# Critical field and breakdown voltage of a one-sided junction with a power-law ionisation coefficient

A reverse-biased drift layer breaks down when the electrons and holes crossing the depletion region together generate, through impact ionisation, enough new pairs to sustain the current without any supply from outside. If the effective ionisation coefficient is a power of the field, $\alpha_{\rm eff}=A E^n$, this condition can be solved in closed form:

$$E_c=\left[\frac{(n+1)\,qN}{\varepsilon A}\right]^{1/(n+1)},\qquad BV=\frac{\varepsilon E_c^2}{2qN}\propto N^{-(n-1)/(n+1)} .$$

The derivation has three parts: the field profile, the condition for runaway multiplication, and the integral that joins them.

## Premises and conventions

1. The junction is planar, and all quantities depend on one coordinate $x$. The metallurgical junction lies at $x=0$, with the p$^+$ side at $x<0$ and the n-type drift layer at $x>0$.
2. The drift layer has a uniform density $N$ of ionised donors and permittivity $\varepsilon$ along $x$. Its depleted part, $0<x<W$, has charge density $qN$, where $q>0$ is the elementary charge. The rest of the layer is neutral and carries no voltage drop.
3. The junction is one-sided. Charge balance with an acceptor density $N_A$ gives a p-side depletion width $(N/N_A)W$, and the limit $N/N_A\to0$ is taken, so this width is zero.
4. The drift layer is at least as thick as the depletion width at breakdown, so the field falls to zero inside it.
5. The charge of the moving carriers is left out of Poisson's equation. Breakdown means the voltage at which the multiplication calculated in this static field diverges.
6. The ionisation coefficients $\alpha_n$ and $\alpha_p$ are the numbers of pairs generated per unit path length by one electron and one hole. They depend on the local field magnitude $E$ at a fixed temperature. Their ratio $k=\alpha_p/\alpha_n>0$ is constant, and both are proportional to $E^n$ with $n>1$.
7. Impact ionisation is the one source of pairs within the depletion region, and recombination there is zero. Starting carriers enter through its edges.

$BV$ denotes the total potential drop across the depletion region at breakdown. The terminal reverse voltage is $BV-V_{bi}$, where $V_{bi}$ is the built-in potential.

## Step 1: field and potential

Let $E_x$ be the field component along $+x$. Poisson's equation in the depleted layer is

$$\frac{dE_x}{dx}=\frac{qN}{\varepsilon}.$$

The field vanishes at the edge $x=W$, so integration gives $E_x=-qN(W-x)/\varepsilon$. The field points towards the p$^+$ side, and its magnitude is

$$E(x)=\frac{qN}{\varepsilon}(W-x),\qquad E_m=E(0)=\frac{qNW}{\varepsilon}.$$

The peak $E_m$ lies at the junction. The potential drop is the area under this triangle:

$$V=\int_0^W E\,dx=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.$$

The last form follows from $W=\varepsilon E_m/(qN)$. Once the peak field at breakdown is known, this relation gives the breakdown voltage.

## Step 2: multiplication of the carrier flux

Since the field points along $-x$, electrons drift towards $+x$ and holes towards $-x$. Let $\Phi_n$ and $\Phi_p$ be the magnitudes of their particle fluxes. The pair generation rate per unit volume is $\alpha_n\Phi_n+\alpha_p\Phi_p$, and the steady-state continuity equations read

$$\frac{d\Phi_n}{dx}=\alpha_n\Phi_n+\alpha_p\Phi_p,\qquad
\frac{d\Phi_p}{dx}=-(\alpha_n\Phi_n+\alpha_p\Phi_p).$$

The minus sign in the second equation arises because the hole flux along $+x$ is $-\Phi_p$. Adding the equations shows that the total $\Phi=\Phi_n+\Phi_p$ does not depend on $x$. This is conservation of current, with $q\Phi$ the current density.

Substituting $\Phi_p=\Phi-\Phi_n$ into the first equation gives

$$\frac{d\Phi_n}{dx}-(\alpha_n-\alpha_p)\Phi_n=\alpha_p\Phi .$$

Define

$$\theta(x)=\int_0^x(\alpha_n-\alpha_p)\,dx' .$$

Multiplication by $e^{-\theta}$ turns the left side into a total derivative:

$$\frac{d}{dx}\left(\Phi_n e^{-\theta}\right)=\alpha_p\Phi e^{-\theta}.$$

Let a flux $\Phi_{n0}$ of electrons enter at $x=0$ and a flux $\Phi_{p0}$ of holes enter at $x=W$. The boundary values are then $\Phi_n(0)=\Phi_{n0}$ and $\Phi_n(W)=\Phi-\Phi_{p0}$. Integration from $0$ to $W$ yields

$$(\Phi-\Phi_{p0})e^{-\theta(W)}-\Phi_{n0}=\Phi\int_0^W\alpha_p e^{-\theta}\,dx .$$

The derivative of $e^{-\theta}$ is $-(\alpha_n-\alpha_p)e^{-\theta}$, and therefore

$$e^{-\theta(W)}=1-\int_0^W(\alpha_n-\alpha_p)e^{-\theta}\,dx .$$

Inserting this expression in the term proportional to $\Phi$ cancels the integrals containing $\alpha_p$. Solving for the total flux gives

$$\Phi=\frac{\Phi_{n0}+\Phi_{p0}e^{-\theta(W)}}{1-\displaystyle\int_0^W\alpha_n e^{-\theta}\,dx}.$$

The numerator is positive for any starting current. The flux diverges when the denominator reaches zero, so the breakdown condition is

$$\int_0^W\alpha_n e^{-\theta}\,dx=1 .$$

The starting fluxes do not appear in it. Electron injection and hole injection lead to the same breakdown voltage.

## Step 3: one effective coefficient

With $\alpha_p=k\alpha_n$, the exponent becomes

$$\theta(x)=(1-k)\int_0^x\alpha_n\,dx' .$$

Write $I=\int_0^W\alpha_n\,dx$. For $k\ne1$, the running integral of $\alpha_n$ serves as the integration variable, and

$$\int_0^W\alpha_n e^{-\theta}\,dx=\int_0^I e^{-(1-k)y}\,dy=\frac{1-e^{-(1-k)I}}{1-k}.$$

Setting this equal to one gives $e^{-(1-k)I}=k$, or

$$I=\frac{\ln(1/k)}{1-k}.$$

The condition therefore takes a simple form,

$$\int_0^W\alpha_{\rm eff}\,dx=1,\qquad
\alpha_{\rm eff}=\alpha_n\frac{1-k}{\ln(1/k)}=\frac{\alpha_n-\alpha_p}{\ln(\alpha_n/\alpha_p)} .$$

For $k=1$ the exponent $\theta$ is zero, and the condition is $\int_0^W\alpha_n\,dx=1$. This agrees with the limit $k\to1$ of the formula, in which $(1-k)/\ln(1/k)\to1$.

Because $k$ is constant, $\alpha_{\rm eff}$ has the same field dependence as $\alpha_n$. If $\alpha_n=A_nE^n$, then

$$\alpha_{\rm eff}=AE^n,\qquad A=A_n\frac{1-k}{\ln(1/k)}.$$

The two carrier types thus enter the breakdown calculation through the single prefactor $A$. Its unit is an inverse length divided by the $n$th power of a field.

## Step 4: the critical field

Along the depletion region, $dE=-(qN/\varepsilon)\,dx$. The field falls from $E_m$ at $x=0$ to zero at $x=W$. Changing the variable from position to field gives

$$\int_0^W AE^n\,dx=\frac{\varepsilon A}{qN}\int_0^{E_m}E^n\,dE
=\frac{\varepsilon A E_m^{n+1}}{(n+1)qN}.$$

The minus sign in $dE$ has been absorbed by reversing the limits. The result rises continuously from zero as $E_m$ grows, so it reaches one at a single peak field. That field is the critical field:

$$\boxed{E_c=\left[\frac{(n+1)qN}{\varepsilon A}\right]^{1/(n+1)}}$$

The critical field depends on doping as $N^{1/(n+1)}$. The reason is geometric: heavier doping makes the field triangle narrower for a given peak, so a larger ionisation coefficient is needed to bring the integral to one.

The width at breakdown is $W_c=\varepsilon E_c/(qN)$. Combining it with the critical field gives a compact check on any calculation:

$$\alpha_{\rm eff}(E_c)\,W_c=\frac{\varepsilon A E_c^{n+1}}{qN}=n+1 .$$

In a uniform field the same product would equal one. At the same width, the triangular profile demands a peak coefficient larger by the factor $n+1$.

## Step 5: the breakdown voltage

Setting $E_m=E_c$ in the potential drop of Step 1 gives

$$\boxed{BV=\frac{\varepsilon E_c^2}{2qN}}$$

With the critical field inserted, the doping appears explicitly:

$$BV=\frac12\left(\frac{n+1}{A}\right)^{2/(n+1)}
\left(\frac{\varepsilon}{qN}\right)^{(n-1)/(n+1)} .$$

The exponent follows from $E_c^2\propto N^{2/(n+1)}$ and the factor $1/N$:

$$\frac{2}{n+1}-1=-\frac{n-1}{n+1}.$$

At fixed $A$, $n$ and $\varepsilon$, the scaling laws are as follows.

| Quantity | General $n$ | $n=7$ |
|---|---|---|
| Critical field $E_c$ | $N^{1/(n+1)}$ | $N^{1/8}$ |
| Depletion width $W_c$ | $N^{-n/(n+1)}$ | $N^{-7/8}$ |
| Breakdown voltage $BV$ | $N^{-(n-1)/(n+1)}$ | $N^{-3/4}$ |

For design, the voltage formula can be inverted to give the doping that corresponds to a required $BV$. Isolating the doping factor and raising both sides to the power $(n+1)/(n-1)$ gives

$$N=\frac{\varepsilon}{q}\left(\frac{n+1}{A}\right)^{2/(n-1)}(2BV)^{-(n+1)/(n-1)} .$$

For $n=7$ the doping scales as $BV^{-4/3}$. Doubling the required voltage therefore multiplies the doping by 0.397.

## Step 6: where the ionisation integral is collected

The field profile can be written as $E=E_c(1-x/W_c)$ at breakdown. The part of the ionisation integral collected between the junction and position $x$ is

$$P(x)=1-\left(1-\frac{x}{W_c}\right)^{n+1}.$$

The part of the voltage dropped over the same distance is $1-(1-x/W_c)^2$. Setting each part to one half gives the two positions

$$x_{\rm ion}=W_c\left(1-2^{-1/(n+1)}\right),\qquad
x_{\rm volt}=W_c\left(1-2^{-1/2}\right).$$

Since $n>1$, $x_{\rm ion}$ is smaller than $x_{\rm volt}$: half of the ionisation integral is collected within a shorter distance of the junction than half of the voltage drop.

The part of the total reached between the junction and $x$ is plotted against $x/W_c$ at breakdown, for the ionisation integral with $n=7$ and for the voltage drop. The ionisation curve rises steeply at the junction and passes one half at $x/W_c=$ 0.0830, whereas the voltage curve does so at 0.293.

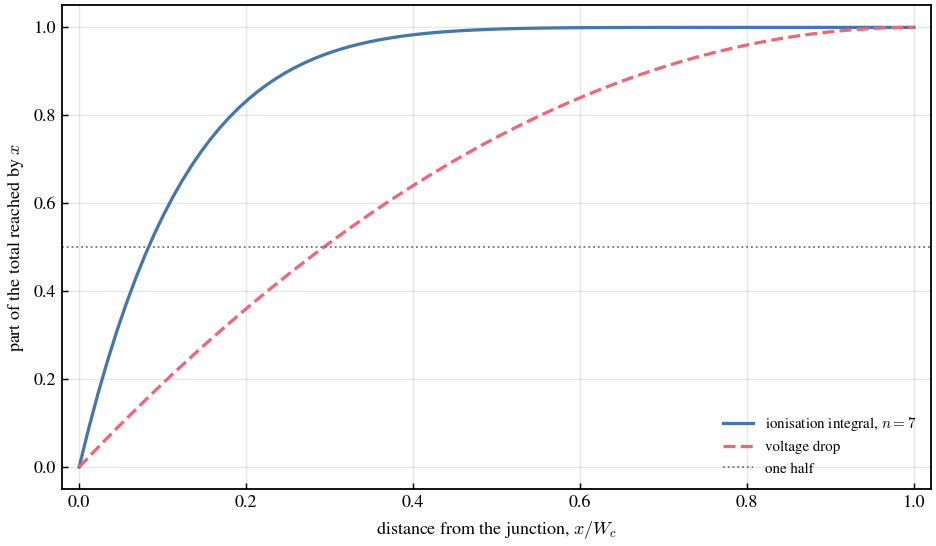

The same expression shows which fields matter for the fit of $A$ and $n$. Fields below $E_c/2$ occupy the outer half of the depletion region and contribute the fraction $2^{-(n+1)}$ of the integral. For $n=7$ this fraction is 0.00391.

## Numerical illustration: a 4H-SiC model drift layer

Consider a drift layer with $N=$ 10¹⁶ cm$^{-3}$. The model uses an assumed relative permittivity of 10 and an assumed exponent $n=$ 7. The prefactor is fixed through

$$A=\frac{\alpha_0}{E_0^n},$$

with an assumed effective coefficient $\alpha_0=$ 500 cm$^{-1}$ at the assumed reference field $E_0=$ 2 × 10⁶ V/cm. The results below belong to this model.

**Field slope.** The doping and permittivity give $qN/\varepsilon=$ 1.81 × 10⁹ V/cm$^2$.

**Critical field.** Inserting $A=\alpha_0/E_0^n$ in the boxed formula gives

$$\frac{E_c}{E_0}=\left[\frac{(n+1)qN}{\varepsilon\alpha_0E_0}\right]^{1/(n+1)} .$$

The bracket equals 14.5, and its root is 1.40. The critical field is therefore $E_c=$ 2.79 × 10⁶ V/cm.

**Depletion width.** From $W_c=\varepsilon E_c/(qN)$, the width at breakdown is 15.4 µm. Premise 4 requires the drift layer to be at least this thick.

**Breakdown voltage.** The triangular field gives $BV=\varepsilon E_c^2/(2qN)=$ 2160 V.

**Check of the ionisation integral.** The effective coefficient at the peak field is 5180 cm$^{-1}$. Its product with $W_c$ is 8, in agreement with $n+1$. Half of the ionisation integral is collected within 1.28 µm of the junction, whereas half of the voltage drops within 4.52 µm.

**Built-in potential.** Let the equilibrium Fermi level lie inside the band gap on both sides of the junction. Then $qV_{bi}$, the difference between the two heights of the Fermi level above the valence-band edge, is smaller than the gap $E_g$. With the compiled value $E_g=$ 3.26 eV for 4H-SiC (Deguchi 2016), the upper bound $E_g/q$ on $V_{bi}$ equals 0.151 % of $BV$. The terminal reverse voltage at breakdown differs from $BV$ by less than this fraction.

**Sensitivity.** Doubling the doping at fixed $A$ multiplies the breakdown voltage by $2^{-3/4}=$ 0.595. Doubling $\alpha_0$ at fixed doping and $E_0$ multiplies it by $2^{-1/4}=$ 0.841, because $BV\propto A^{-2/(n+1)}$.